# Zero-point-corrected barrier and harmonic unimolecular rate

## Statement

Let $V$ be the energy of the saddle point minus that of the reactant minimum, without zero-point energy. Let $\nu_i$ be the $s$ reactant frequencies and $\nu_j^\ddagger$ the $s-1$ real frequencies at the saddle, the reaction coordinate being left out. With $u=h\nu/k_BT$, the rate constant is

$$k=\frac{k_BT}{h}\,g\,\frac{\prod_{i=1}^{s}2\sinh(u_i/2)}{\prod_{j=1}^{s-1}2\sinh(u_j^\ddagger/2)}\,e^{-V/k_BT}.\tag{1}$$

Here $g=Q_{\rm rot}^\ddagger/Q_{\rm rot}$, with symmetry numbers included and $Q_{\rm rot}^\ddagger$ summed over mirror-image saddles. An equal form uses the barrier between ground levels:

$$k=\frac{k_BT}{h}\,g\,\frac{\prod_i(1-e^{-u_i})}{\prod_j(1-e^{-u_j^\ddagger})}\,e^{-E_0/k_BT},\qquad E_0=V+\Delta Z,\tag{2}$$

$$\Delta Z=\tfrac12\sum_j h\nu_j^\ddagger-\tfrac12\sum_i h\nu_i.$$

As all $u\to0$,

$$k= g\,\frac{\prod_i\nu_i}{\prod_j\nu_j^\ddagger}\,e^{-V/k_BT}\left[1+\frac{\sum_iu_i^2-\sum_j(u_j^\ddagger)^2}{24}+O(u^4)\right].\tag{3}$$

The premises are thermal equilibrium in the reactant, no recrossing, no tunnelling, harmonic vibrations, classical rigid rotation of nonlinear structures, and equal electronic partition functions.

## Model system

The system is a model of a cyclohexasilane precursor gas, Si₆H₁₂, whose ring passes from chair to half-chair at 250 K. All its parameters are assumed:

| Quantity | Assumed value |
|---|---|
| Barrier $V$ | 0.15 eV |
| Chair, three ring-puckering modes | 120, 120, 200 cm⁻¹ |
| Half-chair, two remaining puckering modes | 100, 160 cm⁻¹ |
| Rotational ratio $g$ | 6 |

The value of $g$ follows from equal moments of inertia, symmetry numbers 6 (chair) and 2 (half-chair), and two mirror-image half-chairs. The other 45 vibrations are assumed to keep their frequencies, so they cancel from the rate and from $\Delta Z$. Wavenumbers $\tilde\nu$ give $u=hc\tilde\nu/k_BT$.

## Wrong attempt

**This derivation is wrong, and so is its answer.**

1. The barrier from the reactant's ground level to that of the saddle is $E_0=V+\Delta Z$.
2. Each vibration has the partition function
$$q=\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{1}{2\sinh(u/2)}.$$
3. Transition-state theory combines the two:
$$k_{\rm w}=\frac{k_BT}{h}\,g\,\frac{\prod_i2\sinh(u_i/2)}{\prod_j2\sinh(u_j^\ddagger/2)}\,e^{-E_0/k_BT}.$$

For the model, $E_0$ is 139 meV and the answer is $k_{\rm w}=$ 5.38 × 10¹⁰ s⁻¹.

## Symptom

Since $2\sinh(u/2)=u\,[1+u^2/24+O(u^4)]$, the wrong rate at high temperature is

$$k_{\rm w}=g\,\frac{\prod_i\nu_i}{\prod_j\nu_j^\ddagger}\,e^{-V/k_BT}\left[1+\frac{\sum_iu_i-\sum_ju_j^\ddagger}{2}+O(u^2)\right].$$

The correction to the classical rate is linear in $h$. Yet a harmonic partition function measured from the well bottom is the classical $1/u$ times $(u/2)/\sinh(u/2)$, which is even in $u$. With the $h$-independent barrier $V$, no linear term can arise.

The plot below shows $k_{\rm w}$ and the rate $k$ from (1), each divided by the classical rate $g\,(\prod_i\nu_i/\prod_j\nu_j^\ddagger)\,e^{-V/k_BT}$, against $1/T$ for the fixed wavenumbers of the model. Both ratios tend to 1 at high temperature, but the wrong one leaves it with a finite slope, while the one from (1) starts out flat. At 250 K they have reached 1.76 and 1.05.

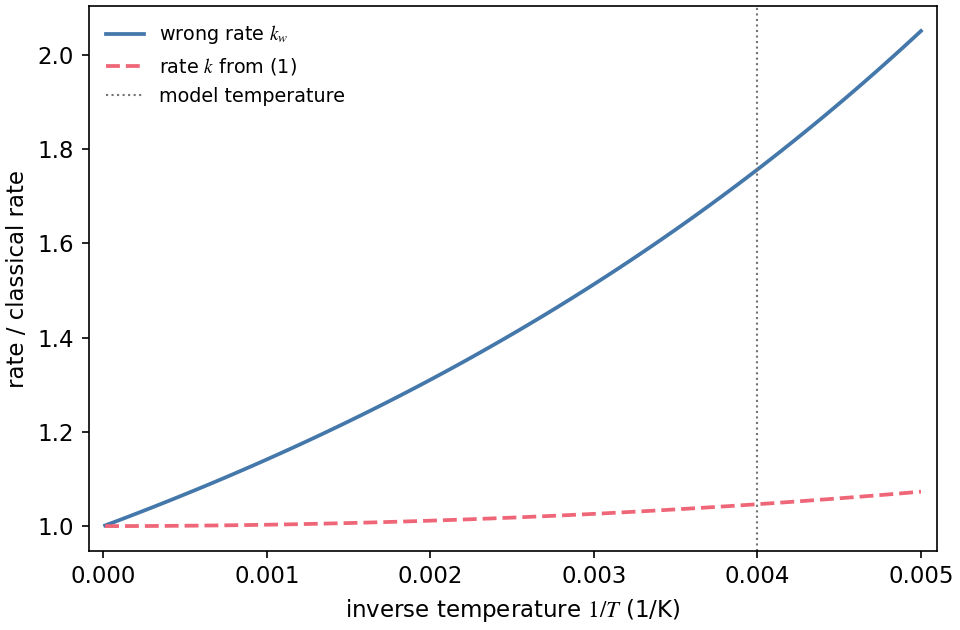

## Faulty line

The fault is in step 3. Steps 1 and 2 are each correct, but they use different energy zeros. The term $\tfrac12u$ in every exponent of step 2 already carries the zero-point energy, and $E_0$ carries it again.

## Mended derivation

Measure the energies of each structure from its own stationary point. The two zeros then differ by $V$. The translational partition functions cancel because the mass is the same, and transition-state theory gives

$$k=\frac{k_BT}{h}\,g\,\frac{\prod_jq_j^\ddagger}{\prod_iq_i}\,e^{-V/k_BT}.$$

Inserting $q=1/[2\sinh(u/2)]$ yields (1).

To pass to ground-level zeros, write

$$2\sinh(u/2)=e^{u/2}(1-e^{-u}).$$

The exponentials taken out of (1) multiply to

$$\exp\!\left[\tfrac12\sum_iu_i-\tfrac12\sum_ju_j^\ddagger\right]=e^{-\Delta Z/k_BT}.$$

Together with $e^{-V/k_BT}$ this is $e^{-E_0/k_BT}$, which proves (2). The barrier $E_0$ therefore belongs with the factors $1-e^{-u}$, and $V$ with the factors $2\sinh(u/2)$.

For (3), expand each hyperbolic sine in (1). The numerator has one more factor $u$ than the denominator, so

$$\frac{k_BT}{h}\,\frac{\prod_iu_i}{\prod_ju_j^\ddagger}=\frac{\prod_i\nu_i}{\prod_j\nu_j^\ddagger}.$$

The quadratic terms add for the reactant and subtract for the saddle, which gives the bracket in (3).

## Size of the error

Dividing the wrong rate by (1) leaves

$$\frac{k_{\rm w}}{k}=e^{-\Delta Z/k_BT}.$$

| Model result at 250 K | Value |
|---|---|
| $\Delta Z$ | −11.2 meV |
| Correct rate $k$ | 3.21 × 10¹⁰ s⁻¹ |
| Wrong rate $k_{\rm w}$ | 5.38 × 10¹⁰ s⁻¹ |
| $k_{\rm w}/k$ | 1.68 |

Because $\Delta Z$ is negative here, double counting lowers the barrier twice and makes the rate too large by 67.9 %.